**Problem.** A model polyene has $N$ carbon centres and equal bonds (real chains alternate). You know its bright singlet, from configuration interaction with single excitations (CIS), only at $N=2$. Orbital gaps are cheap at every length, either from Hückel theory or from PPP, which adds electron repulsion. Which recipe predicts the bright singlet better at $N=4$, and which at $N=10$?

- **Scale:** multiply the $N=2$ singlet energy by the relative PPP gap.
- **Shift:** add a constant to the Hückel gap, fixed at $N=2$.

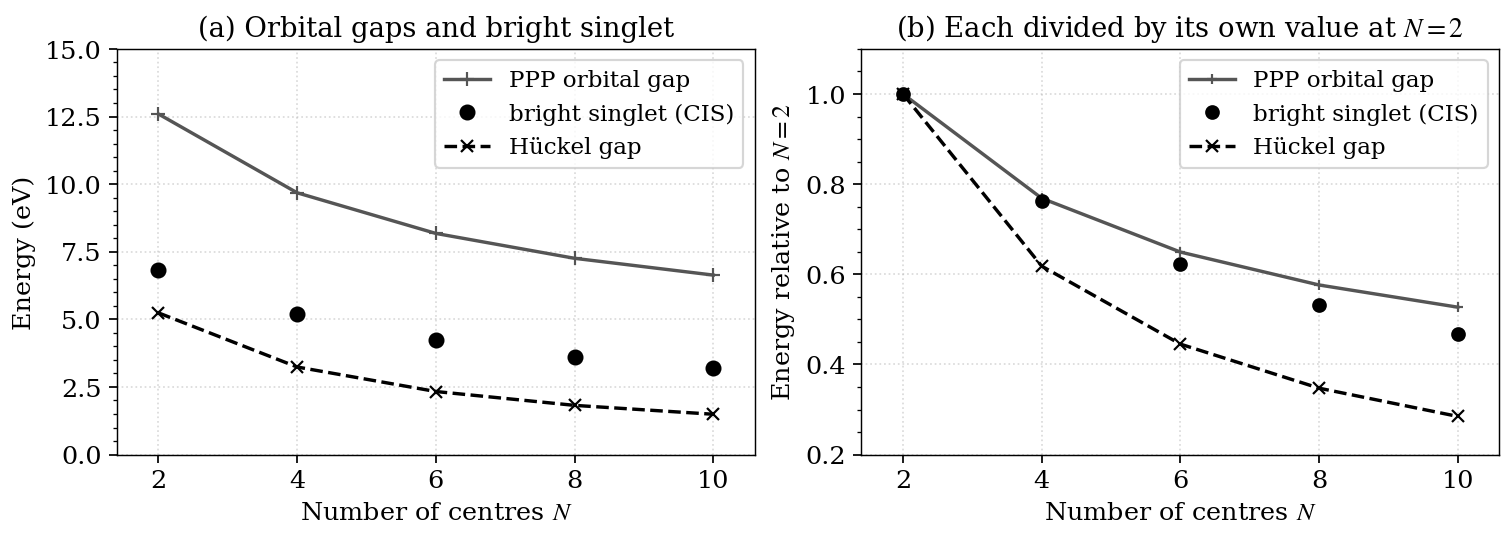

**Solution.** Panel (a) gives 6.8 eV for the singlet at $N=2$ and a shift of $6.8-5.2=1.6$ eV. The scale factors come from the grey line in (b).

| $N$ | Scale (eV) | Shift (eV) |
|---|---|---|
| 4 | $0.77\times6.8=5.2$ | $3.2+1.6=4.8$ |
| 10 | $0.53\times6.8=3.6$ | $1.5+1.6=3.1$ |

Now read the dots in (a) at both lengths: each recipe wins once.

**Why they trade places.** Scaling requires the singlet to stay a fixed fraction of the PPP gap. In (b) the dots sink below the grey line, so electron–hole attraction removes a growing share of that gap. Shifting requires a constant distance between dots and dashed line in (a). That distance first widens, then narrows back towards its starting value, so the success at $N=10$ doesn't license longer chains.

The calculation behind this took 0.06 s on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
